\section*{Shot noise of a diffusive metal wire}

\textbf{Conventions and premises.} The elementary charge is $q>0$, and $k$ is Boltzmann's constant. The spectral density $S_I$ is one-sided and taken at frequencies far below $D/L^2$:
\begin{equation}
S_I=2\int_{-\infty}^{\infty}\langle \delta I(t)\,\delta I(0)\rangle\,dt .
\end{equation}
Independent transfers of charge $q$ at mean current $I$ then give $2qI$. The noise factor is $S_I/(2qI)$, and $F$ denotes its limit for contacts at zero temperature.

The wire has length $L$, cross-section $A$ and conductance $G=\sigma A/L$. Its mean free path is much shorter than $L$. Impurity scattering is elastic and isotropic, with scattering time $\tau$. The band is parabolic. In the energy window that carries the noise, the density of states $\nu$ (per energy and volume, both spins) and the diffusion coefficient $D=v^2\tau/3$ are constant, so $\sigma=q^2\nu D$. Energy integrals over this window are extended to $\pm\infty$. Large contacts hold Fermi distributions at temperature $T_0$, with electrochemical potentials $qV$ at $x=0$ and $0$ at $x=L$, where $V>0$. Currents are counted as positive magnitudes. The position is written $s=x/L$, and $E$ is the total electron energy, kinetic plus potential.

\subsection*{Problem 1. The local noise source}

Treat impurity scattering events as independent Poisson events. Find the spectral density of the random current density they create where the isotropic part of the distribution is $f(E)$. Show that electron--electron collisions that conserve total momentum add no source.

\textbf{Solution.} After isotropic scattering, an electron with velocity component $v_x$ travels on average $v_x\tau$ along the wire before its next collision. Later collisions randomize its direction and add no mean displacement. An event that changes $v_x$ to $v_x'$ therefore changes the expected charge displacement by
\begin{equation}
a=q\tau\,(v_x'-v_x).
\end{equation}

An occupied state scatters into an empty state of the same energy. To leading order in the small anisotropy of the distribution, the event rate per volume is
\begin{equation}
r=\frac{\nu}{\tau}\int f(1-f)\,dE .
\end{equation}
The exclusion factors do not alter the mean relaxation, because $f(1-f')-f'(1-f)=f-f'$.

The directions before and after the event are independent and isotropic. Hence $\langle v_x^2\rangle=\langle v_x'^2\rangle=v^2/3$, the cross term vanishes, and
\begin{equation}
\langle (v_x'-v_x)^2\rangle=\frac{2v^2}{3}.
\end{equation}
Poisson impulses have the one-sided density $2r\langle a^2\rangle$. The source density, which multiplies a spatial delta function, is thus
\begin{equation}
K=2q^2\tau\nu\,\frac{2v^2}{3}\int f(1-f)\,dE
=4\sigma\,\Pi,\qquad
\Pi=\int f(1-f)\,dE .
\end{equation}

In a parabolic band, velocity is proportional to momentum. A collision between two electrons that conserves their total momentum leaves the sum of their velocities unchanged. The sum of their impulses $a$ is zero, so the collision adds no source. It can still change $K$ through the shape of $f$.

\subsection*{Problem 2. From local sources to the contacts}

Find $S_I$ at fixed bias for a given profile $\Pi(s)$, and check the result in equilibrium.

\textbf{Solution.} Let $\delta\varphi$ be the fluctuation of the electrochemical voltage and $I_s(x,t)$ the source integrated over the cross-section. At low frequency no charge accumulates, so the current fluctuation is the same at every $x$:
\begin{equation}
\delta I=-\sigma A\,\frac{\partial\,\delta\varphi}{\partial x}+I_s(x,t).
\end{equation}
The contacts fix $\delta\varphi=0$ at both ends. Integration over the wire removes the gradient term:
\begin{equation}
\delta I=\frac1L\int_0^L I_s(x,t)\,dx .
\end{equation}
Sources at different positions are uncorrelated, and $I_s$ has strength $4\sigma A\,\Pi(x)$. Therefore
\begin{equation}
S_I=\frac{4\sigma A}{L^2}\int_0^L\Pi\,dx
=4G\int_0^1\Pi(s)\,ds .
\end{equation}

For a Fermi function at temperature $T$, $f(1-f)=-kT\,\partial f/\partial E$, which gives $\Pi=kT$. A wire in equilibrium then has $S_I=4kTG$, the Johnson--Nyquist value. This fixes the prefactor.

\subsection*{Problem 3. Elastic scattering alone}

Let the electrons exchange no energy with each other or with phonons. Find $S_I$ at any $T_0$, and then its limit at $T_0=0$.

\textbf{Solution.} Electrons diffuse independently at each total energy, so $D\,\partial^2 f/\partial x^2=0$. With contact functions $f_1$ at $s=0$ and $f_2$ at $s=1$,
\begin{equation}
f=(1-s)f_1+s f_2 .
\end{equation}
The same weights apply to the empty states, $1-f=(1-s)(1-f_1)+s(1-f_2)$. The product is
\begin{align}
f(1-f)={}&(1-s)^2f_1(1-f_1)+s^2f_2(1-f_2)\nonumber\\
&+s(1-s)\left[f_1(1-f_2)+f_2(1-f_1)\right].
\end{align}

Each of the first two energy integrals equals $kT_0$. For the bracket, the two terms have the ratio $e^{qV/kT_0}$ and the difference $f_1-f_2$. Their sum is therefore $(f_1-f_2)\coth(qV/2kT_0)$. Since $\int(f_1-f_2)\,dE=qV$,
\begin{equation}
\int\left[f_1(1-f_2)+f_2(1-f_1)\right]dE
=qV\coth\frac{qV}{2kT_0}.
\end{equation}
The position averages of $(1-s)^2$, $s^2$ and $s(1-s)$ are $1/3$, $1/3$ and $1/6$. Problem 2 then gives
\begin{equation}
S_I^{\rm el}=\frac{2G}{3}\left[4kT_0+qV\coth\frac{qV}{2kT_0}\right].
\end{equation}

For $V\to0$ this returns $4kT_0G$. For $T_0\to0$ the bracket becomes $qV$, and with $I=GV$
\begin{equation}
S_I^{\rm el}=\frac23\,qGV=2qI\,F,\qquad F=\frac13 .
\end{equation}
In this limit the local source is $\Pi_{\rm el}=qV\,s(1-s)$.

\subsection*{Problem 4. The hot-electron temperature profile}

Now let electron--electron collisions establish a local Fermi function with electrochemical potential $\mu(s)$ and temperature $T_e(s)$. No energy passes to phonons. Find $\mu$ and $T_e$.

\textbf{Solution.} The distribution obeys
\begin{equation}
D\,\frac{\partial^2 f}{\partial x^2}+C(E,x)=0,
\end{equation}
where $C$ is the electron--electron collision term. These collisions conserve particle number and energy at each position, so $\int C\,dE=0$ and $\int E\,C\,dE=0$. Both moments of $f$ are consequently linear in $s$.

To keep the moments finite, subtract the step $\theta(-E)$, which does not depend on position. For a local Fermi function,
\begin{align}
\int\left[f-\theta(-E)\right]dE&=\mu,\\
\int E\left[f-\theta(-E)\right]dE&=\frac{\mu^2}{2}+\frac{\pi^2k^2T_e^2}{6}.
\end{align}
The first moment and the contact values give
\begin{equation}
\mu=qV(1-s).
\end{equation}
The second moment interpolates linearly between its own contact values:
\begin{equation}
\frac{\mu^2}{2}+\frac{\pi^2k^2T_e^2}{6}
=(1-s)\frac{q^2V^2}{2}+\frac{\pi^2k^2T_0^2}{6}.
\end{equation}
Insert $\mu$ and use $(1-s)-(1-s)^2=s(1-s)$:
\begin{equation}
T_e^2(s)=T_0^2+\frac{3q^2V^2}{\pi^2k^2}\,s(1-s).
\end{equation}
The maximum lies at the middle of the wire. With the reduced bias
\begin{equation}
y=\frac{\sqrt3\,qV}{\pi kT_0}
\end{equation}
it is
\begin{equation}
T_{\max}=T_0\sqrt{1+\frac{y^2}{4}} .
\end{equation}

\subsection*{Problem 5. Noise of the hot-electron wire}

Find $S_I$ for the profile of Problem 4. Obtain $F$ at $T_0=0$ and the leading correction at high bias. Compare the local sources with those of the elastic wire.

\textbf{Solution.} A local Fermi function has $\Pi=kT_e$, so the wire has the Johnson--Nyquist noise of its mean electron temperature:
\begin{equation}
S_I^{\rm hot}=4kG\,\overline{T},\qquad
\overline{T}=T_0\int_0^1\sqrt{1+y^2s(1-s)}\,ds .
\end{equation}
The substitution $u=s-\frac12$ turns the radicand into $1+y^2/4-y^2u^2$. The elementary integral is
\begin{equation}
\frac{\overline T}{T_0}=\frac12+\left(\frac1y+\frac y4\right)\arctan\frac y2 .
\end{equation}

For $T_0\to0$, $y$ grows without bound and $\overline T\to\pi yT_0/8=\sqrt3\,qV/(8k)$. Hence
\begin{equation}
S_I^{\rm hot}=\frac{\sqrt3}{2}\,qGV=2qI\,F,\qquad F=\frac{\sqrt3}{4}.
\end{equation}

At finite $T_0$, use $\arctan(y/2)=\pi/2-\arctan(2/y)$ and expand in $1/y$. The terms of first order cancel, which leaves
\begin{equation}
\frac{S_I^{\rm hot}}{2qI}=\frac{\sqrt3}{4}\left[1+\frac{4}{y^2}+O(y^{-3})\right].
\end{equation}
The elastic wire has a correction of first order, since its noise factor tends to $1/3+4kT_0/(3qV)$ at high bias.

At $T_0=0$ the ratio of local sources is
\begin{equation}
\frac{\Pi_{\rm hot}}{\Pi_{\rm el}}
=\frac{\sqrt3}{\pi\sqrt{s(1-s)}}\ \ge\ \frac{2\sqrt3}{\pi}>1,
\qquad 0<s<1,
\end{equation}
because $s(1-s)\le1/4$. Thermalization among the electrons therefore raises the noise source at every interior cross-section, although the mean current is unchanged.

\subsection*{Problem 6. A wire with contacts at millikelvin temperature}

A silver wire of length 10 $\mu$m is represented by a model metal line with contacts at 100 mK and a bias of 0.3 mV. The model has an assumed resistance of 40 $\Omega$, an assumed diffusion coefficient of 200 cm$^2$/s, an assumed electron--electron energy relaxation time of 0.2 ns and an assumed electron--phonon energy relaxation time of 100 ns. Define the hot-electron regime by $\tau_{ee}\ll L^2/D\ll\tau_{\rm ph}$.

(a) Check the ordering of times. (b) Find the peak and mean electron temperatures. (c) Find the current noise and compare it with the elastic result. (d) Find the bias at which the noise is twice its equilibrium value.

\textbf{Solution.} (a) The diffusion time is
\begin{equation}
t_D=\frac{L^2}{D},
\end{equation}
which is 5 ns. It is 25 times the electron--electron time, while the electron--phonon time is 20 times $t_D$. The model has the required ordering, and the limiting profile of Problem 4 is adopted.

(b) The reduced bias is $y=$ 19.2. Problem 4 gives a peak temperature of 0.965 K, and Problem 5 gives a mean temperature of 0.762 K. The electrons in the middle of the line are hotter than the contacts by a factor of 9.65.

(c) The mean current $I=V/R$ is 7.50 $\mu$A. The noise follows from $S_I=4k\overline T/R$, and the elastic value from Problem 3 with $G=1/R$.

\begin{center}
\begin{tabular}{lcc}
Model & $S_I$ (pA$^2$/Hz) & $S_I/(2qI)$\\
\hline
Hot electrons & 1.05 & 0.438\\
Elastic scattering alone & 0.893 & 0.372\\
\end{tabular}
\end{center}

The zero-temperature factor $\sqrt3/4$ equals 0.433. The finite contact temperature raises the hot-electron factor above it by 1.04 percent. The corresponding rise above $1/3$ in the elastic case is 11.5 percent. The larger elastic shift reflects its first-order dependence on $kT_0/(qV)$.

The plot below shows both noise factors against bias, with the contacts held at 100 mK and the zero-temperature limits as horizontal lines. At low bias thermal noise dominates and the two curves nearly coincide. At higher bias they separate, and the hot-electron factor settles onto its limit much sooner than the elastic one.

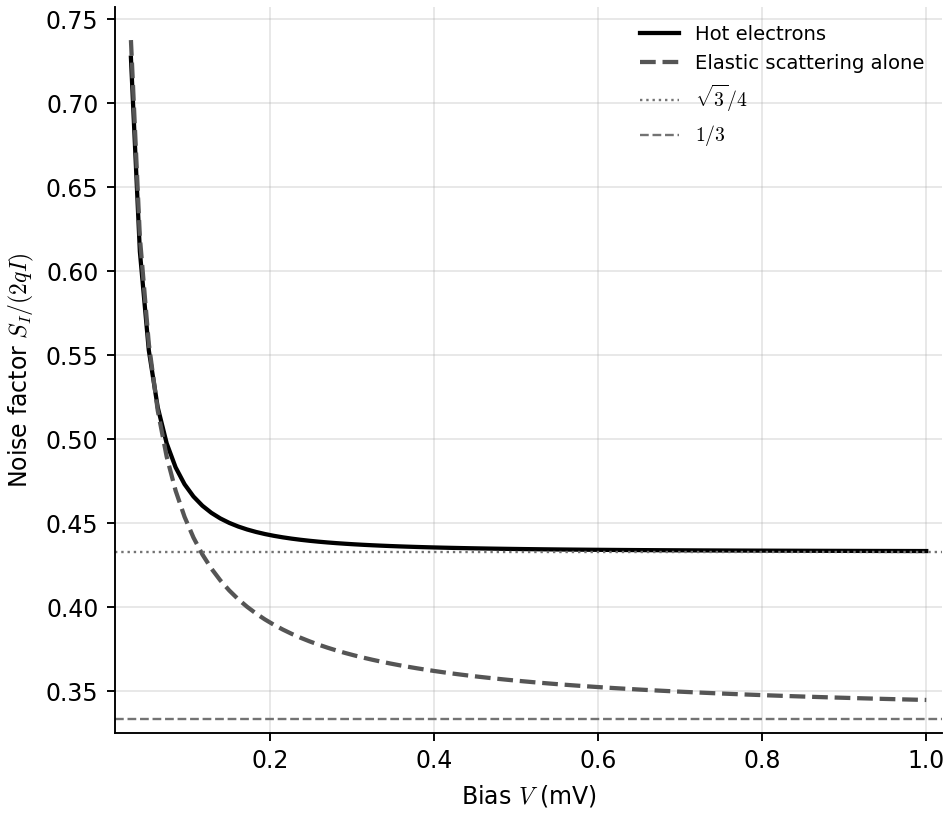

(d) At zero bias $S_I=4kT_0/R$, which is 0.138 pA$^2$/Hz. Doubling requires $\overline T=2T_0$:
\begin{equation}
\frac12+\left(\frac1y+\frac y4\right)\arctan\frac y2=2 .
\end{equation}
The root is $y=$ 4.35. The bias follows from
\begin{equation}
V=\frac{\pi kT_0}{\sqrt3\,q}\,y
\end{equation}
and equals 67.9 $\mu$V. It lies below the bias used in part (c).

The length enters through $t_D$, which selects the regime. At fixed resistance and bias, the noise within that regime does not depend on the length. These results belong to the model with its assumed parameters.